# Isochoric and isobaric activation energy: limits, scaling, and vacancy diffusion in copper wiring

## 1. Definitions and result

Premises: one phase under hydrostatic pressure $p$, and a smooth rate constant $k(T,p)$. Energies and volumes are per particle.

$$E_p=k_BT^2\left(\frac{\partial\ln k}{\partial T}\right)_p,\quad E_V=k_BT^2\left(\frac{\partial\ln k}{\partial T}\right)_V,\quad \Delta V^\ddagger=-k_BT\left(\frac{\partial\ln k}{\partial p}\right)_T$$

Volumetric expansivity: $\alpha_P=(\partial\ln V/\partial T)_p$. Isothermal compressibility: $\kappa_T=-(\partial\ln V/\partial p)_T>0$. Bulk modulus: $B=1/\kappa_T$.

At fixed volume $0=\alpha_P\,dT-\kappa_T\,dp$, so the thermal pressure coefficient is

$$\beta\equiv\left(\frac{\partial p}{\partial T}\right)_V=\frac{\alpha_P}{\kappa_T}.$$

The chain rule $(\partial\ln k/\partial T)_V=(\partial\ln k/\partial T)_p+\beta\,(\partial\ln k/\partial p)_T$, multiplied by $k_BT^2$, gives

$$\boxed{E_V=E_p-T\beta\,\Delta V^\ddagger}$$

**Entropy.** Let $G^\ddagger=-k_BT\ln(k/\nu_0)$ with a constant reference frequency $\nu_0$, and let $S_p=-(\partial G^\ddagger/\partial T)_p$, $S_V=-(\partial G^\ddagger/\partial T)_V$. Since $(\partial G^\ddagger/\partial p)_T=\Delta V^\ddagger$,

$$S_V=S_p-\beta\,\Delta V^\ddagger .$$

Then $E_V-TS_V=E_p-TS_p=G^\ddagger$: the two shifts cancel in the free energy, as they must, because $k$ at a given state does not depend on the path through it.

**Diffusing atom.** Take $k=x_vw$, with $x_v$ the equilibrium vacancy fraction and $w$ the exchange frequency of a vacancy with a neighbouring atom. Logarithms add, so $\Delta V^\ddagger$ is the formation volume plus the migration volume. If $x_v$ is frozen during the temperature change, the migration volume alone enters the shift.

## 2. Dimensional analysis

The variables $E_V,E_p,k_B,T,\alpha_P,B,\Delta V^\ddagger$ contain three independent dimensions: energy, length, temperature. Seven variables leave four groups:

$$\frac{E_V}{E_p},\qquad \alpha_PT,\qquad \frac{B\,\Delta V^\ddagger}{E_p},\qquad \frac{E_p}{k_BT}.$$

The boxed result joins the second and third into one group, and the fourth drops out:

$$\frac{E_V}{E_p}=1-\chi,\qquad \chi=\alpha_PT\,\frac{B\,\Delta V^\ddagger}{E_p}.$$

The fourth group returns in the entropy shift, measured in units of $k_B$:

$$s=\frac{\beta\,\Delta V^\ddagger}{k_B}=\chi\,\frac{E_p}{k_BT}.$$

With tangent Arrhenius forms $k=A\,e^{-E/k_BT}$, the prefactors obey $A_V=A_p\,e^{-s}$. For $E_p\gg k_BT$, the prefactor therefore responds long before the energy ratio does.

## 3. Copper: inputs and base values

- Linear expansion 16.5 ppm/K at 293 K (Kaye and Laby Online). For a cubic crystal $\alpha_P$ is three times this value.
- $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa at room temperature (listed by Blaschke). They are assumed to be isothermal and to hold at 293 K.
- Assumed model parameters: $E_p=$ 2.0 eV and $\Delta V^\ddagger=$ 0.010 nm³.

Uniform strain of a cubic crystal gives $B=(C_{11}+2C_{12})/3$. Hence, at 293 K:

| Quantity | Value |
|---|---|
| $B$ | 137 GPa |
| $\beta$ | 6.78 MPa/K |
| $E_p-E_V$ | 0.124 eV |
| $E_V$ | 1.88 eV |
| $\chi$ | 0.0620 |
| $s$ | 4.91 |
| $A_V/A_p=e^{-s}$ | 0.00739 |

The energies, $\chi$ and $s$ belong to the model, since they rest on assumed parameters. In this model $\chi$ is below one tenth while $s$ exceeds four: a small change of slope accompanies a large change of prefactor.

## 4. Activation volume: two crossovers

Hold $T$, $\beta$ and $E_p>0$ fixed, with $\beta>0$.

- **$|\chi|\ll1$:** $E_V/E_p=1-\chi$, and the inverse ratio is $E_p/E_V=1+\chi+\chi^2+\dots$
- **$\chi=1/2$:** the part at fixed volume, $E_V$, equals the part due to expansion, $T\beta\Delta V^\ddagger$.
- **$\chi=1$:** $E_V=0$. Beyond this point $k$ falls on heating at fixed volume.
- **$|\chi|\gg1$:** $E_V/E_p\approx-\chi$, with correction $+1$.
- **$\Delta V^\ddagger<0$:** $E_V>E_p$.

The prefactor has its own regimes: $A_V/A_p=1-s+s^2/2-\dots$ for $|s|\ll1$, and exponential suppression for $s\gg1$.

The crossovers in activation volume are

$$\Delta V^\ddagger_{s=1}=\frac{k_B}{\beta},\qquad \Delta V^\ddagger_{\chi=1/2}=\frac{E_p}{2\beta T}.$$

At 293 K they lie at 0.00204 nm³ and 0.0807 nm³. The assumed activation volume lies between them.

## 5. Temperature: quartic and linear regimes

Premises for this section: a fixed volume, constant $\Delta V^\ddagger$, and a Debye lattice with constant Grüneisen parameter $\gamma$. Electronic terms are left out of the model. Then $\beta=\gamma C_V/V$, and

$$\beta(T)=\beta_\infty\,\mathcal C(\Theta/T),\qquad \mathcal C(x)=\frac{3}{x^3}\int_0^x\frac{t^4\,dt}{4\sinh^2(t/2)} .$$

**High $T$** ($x\ll1$). Expanding $t^2/[4\sinh^2(t/2)]=1-t^2/12+\dots$ gives $\mathcal C=1-x^2/20+\dots$, so

$$E_p-E_V\simeq\beta_\infty\Delta V^\ddagger\,T\left(1-\frac{\Theta^2}{20T^2}\right).$$

**Low $T$** ($x\gg1$). The integral to infinity is $4\pi^4/15$. Subtracting the tail, where $4\sinh^2(t/2)\simeq e^t$, gives

$$\mathcal C\simeq\frac{4\pi^4}{5x^3}-3e^{-x}\left(x+4+\frac{12}{x}+\frac{24}{x^2}+\frac{24}{x^3}\right).$$

The energy shift thus starts as $T^4$, and the entropy shift as $T^3$.

**Crossover.** The two leading laws meet at $T_\times=\Theta\,[5/(4\pi^4)]^{1/3}$. With $\Theta=$ 343 K (listed by Wikipedia), $T_\times=$ 80.3 K.

Fixing $\beta_\infty$ by the value of $\beta$ at 293 K gives, on the isochore through zero pressure at that temperature:

| $T$ (K) | $\mathcal C(\Theta/T)$ | $E_p-E_V$ (meV) |
|---|---|---|
| 30 | 0.0516 | 0.700 |
| 100 | 0.592 | 26.8 |
| 293 | 0.935 | 124 |
| 900 | 0.993 | 404 |

Each entry compares $E_p$ and $E_V$ at the same state $(T,V)$.

The crossover from the quartic to the linear regime is plotted for this isochore, with $\Delta V^\ddagger=$ 0.010 nm³, $\Theta=$ 343 K and $\beta_\infty=$ 7.25 MPa/K held fixed. The full Debye shift follows the $T^4$ law at the cold end and approaches the linear law from below on warming. At $T_\times=$ 80.3 K, where the two leading laws meet, the full shift lies below both.

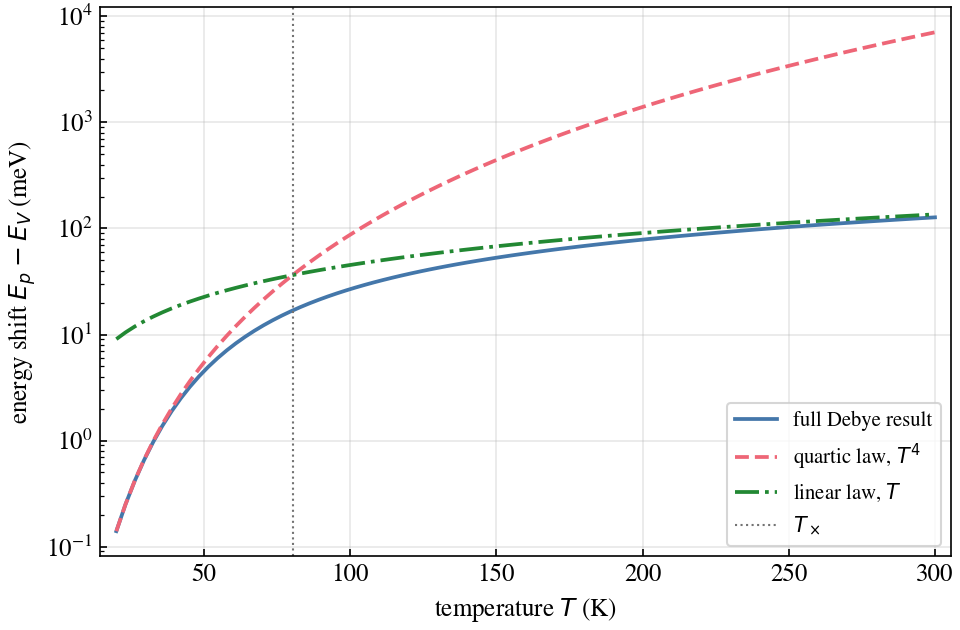

## 6. Finite heating at fixed volume

Now take $\beta$ and $\Delta V^\ddagger$ constant. Start at $(T_0,p=0)$ and heat to $T$, once at zero pressure and once at fixed volume. The clamped crystal reaches $p=\beta(T-T_0)$. Integrating the definition of $\Delta V^\ddagger$ over pressure at temperature $T$:

$$\frac{k_V}{k_p}=\exp\left[-\frac{\beta(T-T_0)\Delta V^\ddagger}{k_BT}\right]=\exp\left[-s\left(1-\frac{T_0}{T}\right)\right].$$

Let $\delta=(T-T_0)/T_0$.

- **Small $\delta$:** $k_V/k_p=1-s\delta+(s+s^2/2)\delta^2+\dots$
- **$T\gg T_0$ and $T\gg sT_0$:** $k_V/k_p\simeq e^{-s}(1+sT_0/T)$. Within these premises the suppression saturates at the prefactor ratio.
- **Crossover:** for $s>1$ the ratio reaches $1/e$ at $T_1=T_0\,s/(s-1)$.

If the zero-pressure Arrhenius line is straight with energy $E_0$, the isochoric line is straight too, with energy $E_0-\beta T_0\Delta V^\ddagger$. The two lines cross at $T_0$.

For the copper model with $T_0=$ 293 K, $T_1=$ 368 K. At 400 K the ratio $k_V/k_p$ is 0.269.

## 7. Surrounding medium: from free to clamped

Model a copper-filled pocket in a dielectric as a sphere of radius $a$. It is bonded to an unbounded, isotropic, linearly elastic medium of shear modulus $\mu$ that does not expand on heating.

Outside, the displacement is $u\propto1/r^2$, with radial stress $-4\mu u/r$. The pressure on the sphere is therefore $p=4\mu u(a)/a=(4\mu/3)\theta$, where $\theta=3u(a)/a$ is the volume strain of the copper. Inside, $\theta=\alpha_P(T-T_0)-p/B$. Eliminating $\theta$:

$$\frac{dp}{dT}=c\,\beta,\qquad c=\frac{q}{1+q},\qquad q=\frac{4\mu}{3B}.$$

The apparent energy along this path is

$$E_c=E_p-c\,T\beta\,\Delta V^\ddagger .$$

- **Soft medium, $q\ll1$:** $c=q-q^2+\dots$, and $E_c\to E_p$.
- **Stiff medium, $q\gg1$:** $c=1-1/q+\dots$, and $E_c\to E_V$.
- **Crossover, $q=1$:** $\mu=3B/4$, with half the full shift.

For copper the crossover modulus is 103 GPa. An assumed dielectric with $\mu=$ 30 GPa is on the soft side: $c=$ 0.226, and $E_c=$ 1.97 eV at 293 K. In the finite-heating formula, $s$ is replaced by $cs$, here 1.11.

## 8. Density scaling

Suppose $k$ depends on density and temperature through one variable, $k=F(\rho^g/T)$ with $g>0$. Write $X=\rho^g/T$. Then

$$\left(\frac{\partial\ln X}{\partial T}\right)_V=-\frac1T,\qquad \left(\frac{\partial\ln X}{\partial T}\right)_p=-\frac1T-g\alpha_P .$$

The factor $d\ln F/d\ln X$ is common to both energies. Where it is nonzero,

$$\boxed{\frac{E_V}{E_p}=\frac{1}{1+g\alpha_PT}}$$

The pressure derivative gives $\Delta V^\ddagger=g\kappa_TE_V$. Substitution in the general result returns the same ratio, with $\chi=y/(1+y)$ and $y=g\alpha_PT$.

For $\alpha_P>0$:

- **$y\ll1$:** $E_V/E_p=1-y+y^2-\dots$
- **$y\gg1$:** $E_V/E_p=1/y-1/y^2+\dots$
- **$y=1$:** $E_V=E_p/2$, at $g=1/(\alpha_PT)$.

Here $\chi<1$ for every finite $y>0$, so $E_V$ keeps the sign of $E_p$. A freely chosen $\Delta V^\ddagger$ carries no such bound.

The stiff-crystal limit $\kappa_T\to0$ at fixed $\alpha_P$ and $T$ also separates the two descriptions. With fixed $\Delta V^\ddagger\ne0$, the shift grows as $1/\kappa_T$. With density scaling at fixed $g$ and $E_V$, $\Delta V^\ddagger$ vanishes in proportion to $\kappa_T$, and the shift stays at $g\alpha_PT\,E_V$.

Imposing this law on the copper model at 293 K requires $g=B\,\Delta V^\ddagger/E_V=$ 4.55. The crossover exponent is 68.9. The model has $y=$ 0.0661, in the small-$y$ regime, and $E_V/E_p=$ 0.938.

## 9. Crossover map

| Parameter | Condition | Location in the copper model |
|---|---|---|
| $\Delta V^\ddagger$, prefactor | $s=1$ | 0.00204 nm³ |
| $\Delta V^\ddagger$, energy | $\chi=1/2$ | 0.0807 nm³ |
| $T$, Debye lattice | leading laws meet | 80.3 K |
| $T$, clamped heating | $k_V/k_p=1/e$ | 368 K |
| $\mu$ of the medium | $q=1$ | 103 GPa |
| $g$ | $g\alpha_PT=1$ | 68.9 |

The rows for $\Delta V^\ddagger$ and $g$ are evaluated at 293 K, and clamped heating starts there.